Dear colleague,

A depleted gate puts a layer of bare donors in series with the oxide, and because this layer widens with bias, the capacitance falls. I will derive the law of that fall from one basis function of adjustable height and width, prove that no larger basis changes it, and evaluate it for a model of your poorly activated phosphorus-doped polysilicon gate on SiO₂.

**Premises**

The stack is planar and in static equilibrium. Charges, capacitances and energies are per unit area, and $q>0$ is the elementary charge. The gate is a uniform n-type semiconductor of permittivity $\varepsilon_s$ that fills $x>0$. Its active donor density is $N_p$, and inactive dopant atoms count as neutral. The oxide has thickness $t$, permittivity $\varepsilon_{ox}$ and capacitance $C_{ox}=\varepsilon_{ox}/t$. It carries no current and holds no charge, either in its volume or at the gate interface.

I hold the channel surface potential $\phi_s$ fixed. With gate voltage $V_G$ and flat-band voltage $V_{FB}$, the voltage across oxide and gate together is $V=V_G-V_{FB}-\phi_s$. Then $dV=dV_G$, and the capacitance is $C=dQ/dV$, where $Q$ is the gate charge. I take $V>0$, the polarity that drives the gate's electrons away from the oxide.

Let $u(x)$ be the amount by which the potential lies below that of the neutral interior of the gate. The gate takes the voltage $\psi=u(0)$ and the oxide takes $V-\psi$. Abrupt depletion means that $u\ge0$, that the gate has no mobile carriers of either sign where $u>0$, and that it is neutral where $u=0$. Poisson's equation and Gauss's law then read

$$\varepsilon_s u''=qN_p\quad(u>0),\qquad Q=-\varepsilon_s u'(0)=C_{ox}(V-\psi).\tag{1}$$

One integration by parts shows that these are the stationarity conditions of

$$\mathcal F[u]=\tfrac12C_{ox}\,[V-u(0)]^2+\int_0^\infty\left(\tfrac12\varepsilon_s u'^2+qN_pu\right)dx.\tag{2}$$

The problem is therefore posed as the minimisation of $\mathcal F$ over profiles with $u\ge0$.

**The model with one basis function**

I choose a continuous shape $f(s)\ge0$ with $f(0)=1$ and $f=0$ for $s\ge1$, and set $u(x)=\psi f(x/w)$. The height $\psi$ and the width $w$ are the two unknowns. The shape enters through two numbers,

$$A=\int_0^1 f'^2\,ds,\qquad B=\int_0^1 f\,ds,$$

and Eq. (2) becomes

$$\mathcal F=\tfrac12C_{ox}(V-\psi)^2+\frac{A\varepsilon_s\psi^2}{2w}+BqN_p\psi w.\tag{3}$$

Neither unknown can be dropped. Freezing $\psi$ gives $C=C_{ox}$. Freezing $w$ makes $\mathcal F$ quadratic in $\psi$ and gives $1/C=1/C_{ox}+w/(A\varepsilon_s)$ wherever $\psi>0$, which is again independent of bias.

With both free, the minimum over $w$ lies at $w^2=A\varepsilon_s\psi/(2BqN_p)$. There the last two terms of Eq. (3) are equal, and

$$\mathcal F=\tfrac12C_{ox}(V-\psi)^2+\tfrac{2}{3}\sqrt{2\kappa q\varepsilon_sN_p}\;\psi^{3/2},\qquad \kappa=\tfrac{9}{4}AB.\tag{4}$$

This function of $\psi$ is convex and falls at $\psi=0$. Its minimum is where $Q=C_{ox}(V-\psi)$ equals $\sqrt{2\kappa q\varepsilon_sN_p\psi}$. Adding the oxide and gate voltages gives

$$V=\frac{Q}{C_{ox}}+\frac{Q^2}{2\kappa q\varepsilon_sN_p},\qquad \frac1C=\frac{dV}{dQ}=\frac1{C_{ox}}+\frac{Q}{\kappa q\varepsilon_sN_p}.\tag{5}$$

When the second relation is squared, the terms containing $Q$ add up to $\frac{2}{\kappa q\varepsilon_sN_p}\,V$ by the first. The solution of the model is thus

$$\frac1{C^2}=\frac1{C_{ox}^2}+\frac{2}{\kappa q\varepsilon_sN_p}\,V.\tag{6}$$

Every shape gives the same dependence on voltage, and the choice of shape merely rescales the doping by $\kappa$. For the powers $f=(1-s)^p$ with $p>1/2$, the integrals are $A=p^2/(2p-1)$ and $B=1/(p+1)$, so that

$$\kappa=1+\frac{(p-2)^2}{4(2p-1)(p+1)}.$$

A linear ramp ($p=1$) has $\kappa=9/8$, and a parabola ($p=2$) has $\kappa=1$.

**Comparison with the unrestricted problem**

Call the optimised parabola $u_*$. Its width obeys $w^2=2\varepsilon_s\psi/(qN_p)$, so inside the layer

$$u_*=\frac{qN_p}{2\varepsilon_s}(w-x)^2,\qquad -\varepsilon_su_*'(0)=qN_pw=Q.$$

It satisfies Eq. (1), and its field vanishes at $x=w$.

Now write any other admissible profile as $u_*+\eta$. Beyond $w$, where $u_*=0$, admissibility requires $\eta\ge0$. I insert this profile into Eq. (2) and integrate the cross term $\varepsilon_su_*'\eta'$ by parts. The boundary term $Q\eta(0)$ cancels the linear term from the oxide, and the volume term cancels $qN_p\eta$ inside the layer. What remains is

$$\mathcal F[u_*+\eta]-\mathcal F[u_*]=\tfrac12C_{ox}\eta(0)^2+\tfrac12\varepsilon_s\int_0^\infty\eta'^2dx+qN_p\int_w^\infty\eta\,dx.$$

No term is negative, and the sum is positive unless $\eta=0$. The parabola is therefore the unique minimum among all profiles, and further basis functions would enter with zero weight. Under the stated premises the model with $\kappa=1$ gives the general result exactly:

$$\boxed{C=\frac{C_{ox}}{\sqrt{1+\dfrac{2C_{ox}^{2}V}{q\varepsilon_sN_p}}}}\tag{7}$$

A shape with $\kappa<1$ would bring Eq. (4) below this minimum, so none exists. By Eq. (6), a one-function model can overestimate $C$ but cannot underestimate it.

To express the other quantities, define

$$V_0=\frac{q\varepsilon_sN_p}{2C_{ox}^2},\qquad r=\sqrt{1+V/V_0}.$$

Solving Eq. (5) with $\kappa=1$ gives

$$C=\frac{C_{ox}}r,\qquad Q=2C_{ox}V_0(r-1),\qquad \psi=V_0(r-1)^2,\qquad w=\frac{\varepsilon_s}{C_{ox}}(r-1).$$

Equation (5) also becomes the pair of series rules

$$\frac1C=\frac1{C_{ox}}+\frac w{\varepsilon_s},\qquad \frac VQ=\frac1{C_{ox}}+\frac w{2\varepsilon_s}.$$

Added charge appears at the depletion edge $w$, whereas the charge already present has its centroid at $w/2$. The ratio $Q/V$ therefore exceeds the differential capacitance $C$.

**Numbers for a model of your stack**

I take your active doping of 2.0 × 10¹⁹ cm⁻³ and your oxide thickness of 3 nm. For the relative permittivities I assume the round values 12 in the gate and 4 in the oxide, so the following numbers are the model's. They give $C_{ox}$ = 1.18 µF/cm² and $V_0$ = 1.22 V.

| $V$ (V) | $\psi$ (V) | $w$ (nm) | $C$ (µF/cm²) | $C/C_{ox}$, parabola and Eq. (7) | $C/C_{ox}$, ramp |
|---|---|---|---|---|---|
| 0.5 | 0.0428 | 1.68 | 0.994 | 0.842 | 0.856 |
| 1 | 0.148 | 3.14 | 0.875 | 0.742 | 0.761 |
| 2 | 0.476 | 5.62 | 0.727 | 0.616 | 0.638 |

The last column uses Eq. (6) with $\kappa=9/8$; the others use the parabola.

At $V$ = 1 V the gate takes 14.8 % of the voltage, and the charge falls short of $C_{ox}V$ by the same fraction. The differential capacitance falls short of $C_{ox}$ by more, namely 25.8 %. If you converted it to an oxide thickness, you would find $\varepsilon_{ox}/C=rt$ = 4.05 nm in place of 3 nm.

To keep a fraction $g=C/C_{ox}$ at a given voltage, Eq. (7) requires

$$N_p=\frac{2C_{ox}^{2}V}{q\varepsilon_s\,(g^{-2}-1)}.$$

For $g$ = 0.9 at 1 V, the model needs 7.0 × 10¹⁹ active donors per cm³, or 3.5 times your value.

The capacitance falls most steeply at the lowest bias, as the plot of $C/C_{ox}$ against $V$ shows for $t$ = 3 nm and the assumed permittivities. At your doping of 2.0 × 10¹⁹ cm⁻³, the ramp follows the same law but lies slightly above Eq. (7) at every $V>0$. Raising the doping to 7.0 × 10¹⁹ cm⁻³ slows the fall, so that the curve stays above $g$ = 0.9 until $V$ reaches 1 V.

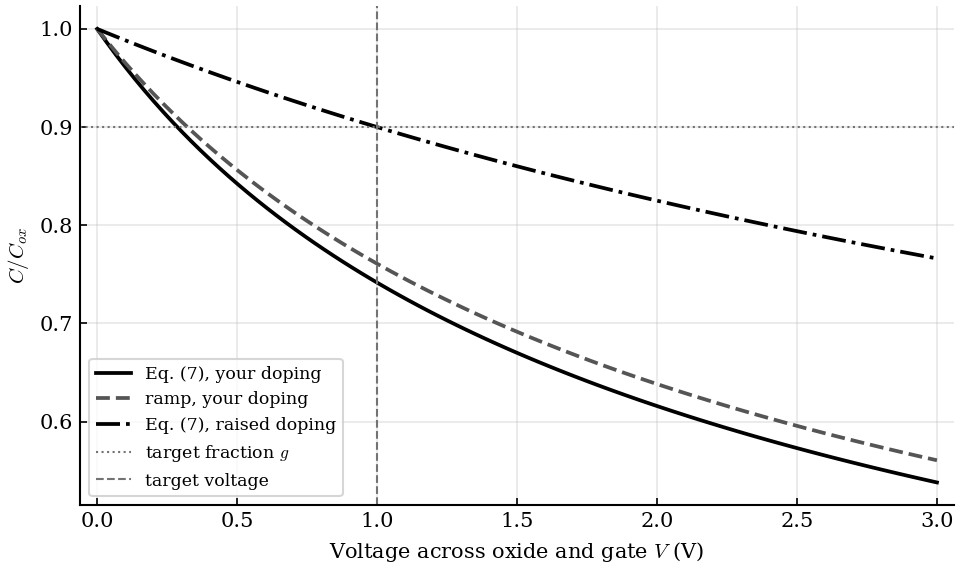

**Reading your data**

Over a range of bias in which the premises hold, including the fixed $\phi_s$, a plot of $1/C^2$ against $V$ is a straight line. Its intercept is $1/C_{ox}^2$ and its slope is $2/(q\varepsilon_sN_p)$, which is 0.587 cm⁴/(µF² V) in the model. Given the permittivities, the intercept yields the oxide thickness and the slope yields the active doping. Interpreting the same slope with the ramp would return $8/9$ of that doping.

Suppose finally that an error in $V_{FB}+\phi_s$ makes you plot against $V+\delta$, with a constant $\delta<V_0$. The intercept becomes $(1-\delta/V_0)/C_{ox}^2$, and the inferred thickness becomes $t\sqrt{1-\delta/V_0}$. For an assumed error of 0.1 V this is 2.87 nm. The slope is unchanged, so the active doping you extract does not depend on that error.